# Resonant absorption cross section and the saturated Beer–Lambert law

**Premises and conventions.** An atom at rest in vacuum has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$, with $\lambda=2\pi c/\omega_0$. The transition is closed: $|e\rangle$ decays by spontaneous emission at the rate $\Gamma=1/T_1$, and each decay returns the atom to $|g\rangle$. The coherence decays at the rate

$$\gamma=\frac1{T_2}=\frac\Gamma2+\gamma_\varphi ,$$

where $\gamma_\varphi\ge0$ is a constant pure dephasing rate that moves no population.

The light is a classical monochromatic wave, linearly polarised, with the field $E_0\cos\omega t$ at the atom and the intensity $I=\tfrac12\varepsilon_0cE_0^2$. The transition dipole $d$ is real and lies along the polarisation. The Rabi frequency is $\Omega=dE_0/\hbar$ and the detuning is $\Delta=\omega-\omega_0$. Units are SI and frequencies are angular. We use the electric-dipole and rotating-wave approximations with $\Omega,|\Delta|,\gamma\ll\omega_0$, and replace $\omega$ by $\omega_0$ in prefactors.

## Problem 1. What defines the saturation intensity?

Find the steady excited population $p=\rho_{ee}$ and write it in terms of an intensity ratio $I/I_{\rm sat}$.

**Solution.** In the frame rotating at $\omega$ the Hamiltonian is

$$H=-\hbar\Delta\,|e\rangle\langle e|-\frac{\hbar\Omega}{2}\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

Adding the two relaxation rates to $\dot\rho=-(i/\hbar)[H,\rho]$ and using $\rho_{gg}=1-p$ gives the optical Bloch equations

$$\dot\rho_{eg}=(i\Delta-\gamma)\rho_{eg}+\frac{i\Omega}{2}(1-2p),\qquad \dot p=\Omega\,{\rm Im}\,\rho_{eg}-\Gamma p .$$

In the steady state the first equation yields

$$\rho_{eg}=\frac{i\Omega}{2}\,\frac{1-2p}{\gamma-i\Delta},\qquad {\rm Im}\,\rho_{eg}=\frac{\Omega}{2}\,\frac{\gamma\,(1-2p)}{\gamma^2+\Delta^2}. \tag{1}$$

With $s=\Omega^2/(\Gamma\gamma)$ and $\delta=\Delta/\gamma$, the second becomes $p\,(1+\delta^2)=\tfrac12 s\,(1-2p)$. Since $\Omega^2=2d^2I/(\varepsilon_0c\hbar^2)$, the result is

$$p=\frac{s/2}{1+\delta^2+s},\qquad s=\frac{I}{I_{\rm sat}},\qquad I_{\rm sat}=\frac{\varepsilon_0c\hbar^2\,\Gamma\gamma}{2d^2}. \tag{2}$$

*The convention inside $I_{\rm sat}$.* On resonance, $I=I_{\rm sat}$ gives $p=1/4$, half of the limit $p\to1/2$ at large intensity. Without dephasing, $\gamma=\Gamma/2$ and $s=2\Omega^2/\Gamma^2$.

*Which width.* As a function of $\Delta$, the population has the half width at half maximum $\gamma\sqrt{1+s}$. The full width equals $\Gamma$ in the limit of weak light and no dephasing.

## Problem 2. From a population to a cross section

Calculate the mean power $P$ that the wave delivers to the atom, and from it the cross section $\sigma=P/I$.

**Solution.** In the laboratory frame the mean dipole is

$$\langle\hat d\rangle=d\,\big(\rho_{eg}e^{-i\omega t}+{\rm c.c.}\big)=2d\,\big({\rm Re}\,\rho_{eg}\cos\omega t+{\rm Im}\,\rho_{eg}\sin\omega t\big).$$

The field does work at the rate $E_0\cos\omega t\;\partial_t\langle\hat d\rangle$. Over one period the term in ${\rm Re}\,\rho_{eg}$ averages to zero and $\cos^2\omega t$ averages to $1/2$, so

$$P=\omega\,dE_0\,{\rm Im}\,\rho_{eg}=\hbar\omega\,\Omega\,{\rm Im}\,\rho_{eg}=\hbar\omega\,\Gamma p .$$

The last step uses $\dot p=0$. Inserting (2) and dividing by $I=sI_{\rm sat}$ gives

$$\sigma=\frac{\sigma_0}{1+\delta^2+I/I_{\rm sat}},\qquad \sigma_0=\frac{\hbar\omega_0\Gamma}{2I_{\rm sat}}=\frac{\omega_0d^2}{\varepsilon_0c\hbar\gamma}. \tag{3}$$

Thus $\sigma_0$ is the cross section on resonance in the limit of weak light.

*Stimulated emission is already counted.* By (1), $\Omega\,{\rm Im}\,\rho_{eg}=R(1-p)-Rp$ with $R=\Omega^2\gamma/[2(\gamma^2+\Delta^2)]$. The first term is absorption and the second is stimulated emission, so $P$ is the net loss of the beam.

*The 2 in the denominator.* The product $\sigma_0I_{\rm sat}=\hbar\omega_0\Gamma/2$ is the limit of $P$ at large intensity. It describes an atom that is excited half of the time and emits at the rate $\Gamma$ while excited. This product does not contain $\gamma_\varphi$.

## Problem 3. Why does the dipole drop out?

Express $\Gamma$ through $d$, eliminate $d$ from $\sigma_0$ and $I_{\rm sat}$, and find the effect of dephasing.

**Solution.** Apply Fermi's golden rule to emission into free space. A mode in a quantisation volume $V$ has the squared vacuum field $\hbar\omega_0/(2\varepsilon_0V)$. For each polarisation there are $V\omega_0^2/(2\pi c)^3$ modes per unit angular frequency and solid angle. For emission at the angle $\theta$ to the dipole, the squared projections of the dipole on the two polarisations add up to $d^2\sin^2\theta$. Hence

$$\Gamma=\frac{2\pi}{\hbar^2}\,\frac{\hbar\omega_0}{2\varepsilon_0}\,\frac{\omega_0^2d^2}{(2\pi c)^3}\;2\pi\!\int_0^\pi\!\sin^3\theta\,{\rm d}\theta=\frac{\omega_0^3d^2}{3\pi\varepsilon_0\hbar c^3}. \tag{4}$$

Solving for $d^2$ and substituting in (3) gives $\sigma_0=3\pi c^2\Gamma/(\omega_0^2\gamma)$. With $c/\omega_0=\lambda/2\pi$ and $\Gamma/(2\gamma)=T_2/(2T_1)$,

$$\boxed{\;\sigma_0=\frac{3\lambda^2}{2\pi}\,\frac{T_2}{2T_1},\qquad I_{\rm sat}=\frac{\pi hc\,\Gamma}{3\lambda^3}\,\frac{2T_1}{T_2}\;} \tag{5}$$

where $h=2\pi\hbar$. Without dephasing $T_2=2T_1$, and $\sigma_0=3\lambda^2/(2\pi)$.

*The cancellation.* In (3) the peak cross section is proportional to $d^2/\gamma$. When spontaneous emission on this same transition supplies the whole width, $\gamma$ is itself proportional to $d^2$. With dephasing the factor $T_2/(2T_1)=\Gamma/(\Gamma+2\gamma_\varphi)$ is less than one, and the dipole re-enters through $\Gamma$.

*Where the dipole has gone.* The area of the weak-light Lorentzian is

$$\int_{-\infty}^{\infty}\frac{\sigma_0\,{\rm d}\Delta}{1+\Delta^2/\gamma^2}=\pi\gamma\sigma_0=\frac34\lambda^2\Gamma .$$

It is proportional to $d^2$ and independent of $\gamma_\varphi$. Dephasing lowers the peak and widens the line by the same factor.

*What the cross section includes.* By Larmor's formula, the mean dipole of amplitude $2d|\rho_{eg}|$ radiates the power $\omega_0^4(2d|\rho_{eg}|)^2/(12\pi\varepsilon_0c^3)=\hbar\omega_0\Gamma|\rho_{eg}|^2$. From (1) and $\dot p=0$, its share of $P$ is

$$\frac{|\rho_{eg}|^2}{p}=\frac{T_2}{2T_1}\,(1-2p).$$

Dephasing and saturation both reduce this coherent share. The cross section (3) counts it together with the incoherent remainder.

## Problem 4. Where does the factor 3 go when there are sublevels?

Let the lower and upper levels have angular momenta $J_1$ and $J_2$, with $g_1=2J_1+1$ and $g_2=2J_2+1$ degenerate sublevels. The upper level decays to the lower one at the total rate $\Gamma$, and all optical coherences decay at the rate $\gamma$. Find the resonant cross section to first order in $I$, for equally populated lower sublevels without coherences between them.

**Solution.** Let the light have one spherical polarisation $q=0,\pm1$, with its complex amplitude normalised so that $I=\tfrac12\varepsilon_0cE_0^2$. By the Wigner–Eckart theorem, the squared dipole of the component $m_1\to m_2$ is $d^2C^2$, where

$$C=\langle J_1m_1;1q|J_2m_2\rangle$$

is a Clebsch–Gordan coefficient. For each $m_2$, the sum of $C^2$ over $m_1$ and $q$ is 1. Every upper sublevel therefore decays at the rate (4), which fixes the meaning of $d$.

To first order in $I$, each lower sublevel absorbs separately. In (3) its squared dipole is $d^2C^2$, while its width remains $\gamma$, so its cross section is $C^2\sigma_0$. The average needs the sum of $C^2$ at fixed $q$. The symmetry relation

$$\langle J_1m_1;1q|J_2m_2\rangle^2=\frac{g_2}{3}\,\langle J_1m_1;J_2,-m_2|1,-q\rangle^2$$

and the normalisation of the coefficients on the right give $\sum_{m_1,m_2}C^2=g_2/3$ for each $q$. Weighting each lower sublevel by $1/g_1$,

$$\bar\sigma_0=\frac{g_2}{3g_1}\,\sigma_0=\frac{g_2}{g_1}\,\frac{\lambda^2}{2\pi}\,\frac{T_2}{2T_1}. \tag{6}$$

Without dephasing this is $(g_2/g_1)\,\lambda^2/(2\pi)$.

*One line, two cross sections.* For $J_1=1\to J_2=2$ and $q=+1$, the values of $C^2$ for $m_1=-1,0,1$ are $1/6$, $1/2$ and $1$. Equal populations give $\bar\sigma_0=\tfrac59\sigma_0$. An atom prepared in $m_1=1$ has the full $\sigma_0$, and its transition is closed because $m_2=2$ can decay to no other lower sublevel.

*The case $J_1=0\to J_2=1$.* Here $g_2/g_1=3$, so $\bar\sigma_0=\sigma_0$. With the quantisation axis along a linear polarisation, the light couples the single lower state to $m_2=0$ with $C^2=1$. Neither decay nor pure dephasing feeds $m_2=\pm1$. The atom is then a closed two-level system, and (2), (3) and (5) hold for it with saturation included.

## Problem 5. Propagation through a saturable cloud

A resonant collimated beam of intensity $I_0$ enters a cloud of number density $n$ and length $L$. Assume that the atoms respond independently, each in the steady state set by the local intensity. Assume also that scattered light neither acts on the atoms again nor rejoins the beam, and that the beam is neither reflected nor deflected. Find the transmitted intensity.

**Solution.** A slice of thickness ${\rm d}z$ holds $n\,{\rm d}z$ atoms per unit area, and each removes the power $\sigma I$. With (3) at $\delta=0$,

$$\frac{{\rm d}I}{{\rm d}z}=-\frac{n\sigma_0I}{1+I/I_{\rm sat}}.$$

Separation of the variables gives

$$\left(\frac1I+\frac1{I_{\rm sat}}\right){\rm d}I=-n\sigma_0\,{\rm d}z .$$

From here on $I$ denotes the intensity at the exit. Integration from $z=0$ to $L$ yields the saturated Beer–Lambert law

$$\boxed{\;\ln\frac{I_0}{I}+\frac{I_0-I}{I_{\rm sat}}=n\sigma_0L\equiv b\;} \tag{7}$$

The left side falls monotonically from infinity to zero as $I$ rises from $0$ to $I_0$, so there is one solution for each optical depth $b>0$.

*The explicit solution.* With $s_0=I_0/I_{\rm sat}$ and $s=I/I_{\rm sat}$, exponentiating (7) gives $se^s=s_0e^{s_0-b}$. The principal branch of the Lambert function, defined by $W(x)e^{W(x)}=x$, then gives the transmission

$$\mathcal T=\frac{I}{I_0}=\frac{W\!\left(s_0e^{s_0-b}\right)}{s_0}. \tag{8}$$

*The two limits.* For $s_0\to0$ the second term of (7) vanishes and $\mathcal T\to e^{-b}$. Both terms are positive, so $s_0-s<b$ at any intensity. For $s_0\to\infty$ this bound forces $\mathcal T\to1$, the logarithm vanishes, and

$$I_0-I\to bI_{\rm sat}=nL\,\frac{\hbar\omega_0\Gamma}{2}. \tag{9}$$

A weak beam loses a fixed fraction of its intensity, and a strong beam loses a fixed amount.

*Half transmission.* Setting $I=I_0/2$ in (7) gives $I_0=2(b-\ln2)\,I_{\rm sat}$, provided $b>\ln2$. The intensity needed to bleach a cloud to this level grows linearly with its optical depth.

*An uneven density.* If $n$ depends on $z$, the same integration replaces $nL$ by the column density $N=\int_0^L n\,{\rm d}z$.

## Problem 6. Reading the law backwards

Define the apparent optical depth $D=\ln(I_0/I)$ and the lost intensity $A=I_0-I$. Under the premises of Problem 5, obtain $N$ from one reading and $I_{\rm sat}$ from two.

**Solution.** Divide (7) by $\sigma_0$ and use $\sigma_0I_{\rm sat}=\hbar\omega_0\Gamma/2$:

$$N=\frac{D}{\sigma_0}+\frac{2A}{\hbar\omega_0\Gamma}. \tag{10}$$

Two readings $a$ and $a'$ on the same cloud, at different incident intensities, share the value of $D+A/I_{\rm sat}$. Therefore

$$I_{\rm sat}=\frac{A_{a'}-A_a}{D_a-D_{a'}}. \tag{11}$$

*The denominator is not zero.* Differentiating (7) at fixed $b$ gives $(1+s)\,{\rm d}\ln s=(1+s_0)\,{\rm d}\ln s_0$, so

$$\frac{{\rm d}D}{{\rm d}\ln s_0}=-\frac{s_0-s}{1+s}<0 .$$

The apparent optical depth falls strictly with increasing incident intensity.

*What each term needs.* The estimate $D/\sigma_0$ recovers the fraction $D/b<1$ of the column density. The coefficient of $D$ in (10) depends on $T_2$, whereas the coefficient of $A$ does not. By (9) the second term supplies the whole of $N$ as $s_0\to\infty$, so in this limit the column density follows without knowledge of the dephasing.

## Problem 7. The Sr ¹S₀–¹P₁ line at 461 nm

Model this line as a closed $J_1=0\to J_2=1$ transition of wavelength 461 nm, in atoms at rest with no nuclear spin and no static field. Take an assumed linewidth $\Gamma/2\pi$ of 30 MHz. Results that depend on this linewidth belong to the model. The cloud has a density of 10¹¹ cm⁻³ and a length of 0.3 mm, and it obeys the premises of Problem 5.

(a) Find $\sigma_0$, $I_{\rm sat}$ and $b$ without dephasing.

(b) Find the transmission of a resonant, linearly polarised beam at incident intensities from 1 to 800 mW/cm².

(c) Repeat with pure dephasing at an assumed ratio $\gamma_\varphi/\Gamma$ of 1, and find the error made by ignoring it in (10).

**Solution.** (a) By Problem 4 the two-level formulas apply, and the sublevel average (6) coincides with (5). The cross section $\sigma_0=3\lambda^2/(2\pi)$ is 1.01 × 10⁻⁹ cm², independent of the assumed linewidth.

The photon energy is 2.69 eV. The assumed linewidth corresponds to a lifetime $T_1$ of 5.31 ns and, by (4), to a dipole of 3.02 $ea_0$, where $e$ is the elementary charge and $a_0$ the Bohr radius. Equation (5) gives a saturation intensity of 40.0 mW/cm². The column density is 3.00 × 10⁹ cm⁻², so the optical depth $b$ is 3.04 and the weak-light transmission $e^{-b}$ is 0.0476.

(b) Equation (8) gives the following values. In each row the last two entries add up to $b$, within rounding, as (7) requires.

| $I_0$ (mW/cm²) | $s_0$ | $\mathcal T$ | $D$ | $A/I_{\rm sat}$ |
|---|---|---|---|---|
| 1 | 0.0250 | 0.0488 | 3.02 | 0.0238 |
| 40 | 0.999 | 0.115 | 2.16 | 0.884 |
| 200 | 5.00 | 0.521 | 0.652 | 2.39 |
| 800 | 20.0 | 0.856 | 0.156 | 2.89 |

*Which term carries the optical depth.* The logarithm is the larger term in the first two rows, and the linear term is the larger in the last two. In the last row, the unsaturated estimate $D/\sigma_0$ recovers 5.13 % of the column density.

*How far the cloud is bleached.* Half of the light is transmitted at an incident intensity of 188 mW/cm². In the last row the beam loses 116 mW/cm², against the ceiling (9) of 122 mW/cm².

(c) With $\gamma_\varphi=\Gamma$ the coherence decays at $\gamma=3\Gamma/2$, so $T_2/(2T_1)=1/3$. The cross section falls to 3.38 × 10⁻¹⁰ cm² and the optical depth to 1.01, while the saturation intensity rises to 120 mW/cm². The ceiling (9) is unchanged.

The transmissions with and without dephasing lie far apart in weak light and merge in strong light, as the plot of (8) against $I_0$ shows for the same column density of 3.00 × 10⁹ cm⁻² and the assumed linewidth. Each curve starts near its own $e^{-b}$, which is 0.0476 without dephasing and 0.363 for $\gamma_\varphi=\Gamma$. Both approach from above the transmission $1-bI_{\rm sat}/I_0$ of a beam that loses the fixed amount (9), 122 mW/cm², drawn as zero where $I_0$ is smaller than this loss.

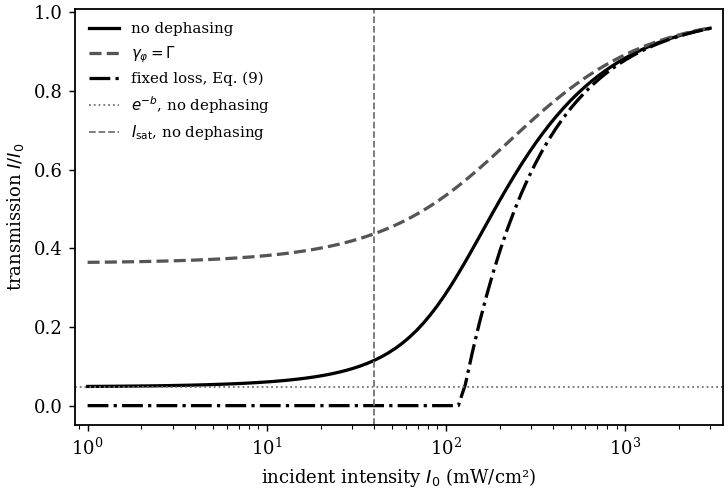

At 1 mW/cm² the transmission rises from 0.0488 to 0.364. At 800 mW/cm² it rises from 0.856 to 0.869. If these two readings of the dephased cloud are inserted in (10) with the undephased value $\sigma_0=3\lambda^2/(2\pi)$, the weak beam returns 33.7 % of the true column density and the strong beam returns 90.8 %.

*The two readings together remove the error.* Inserted in (11), they give a saturation intensity of 120 mW/cm², three times the value of part (a). With the model's $\Gamma$, equation (3) then fixes $\sigma_0=\lambda^2/(2\pi)$, and (10) returns the full column density of 3.00 × 10⁹ cm⁻² from either reading.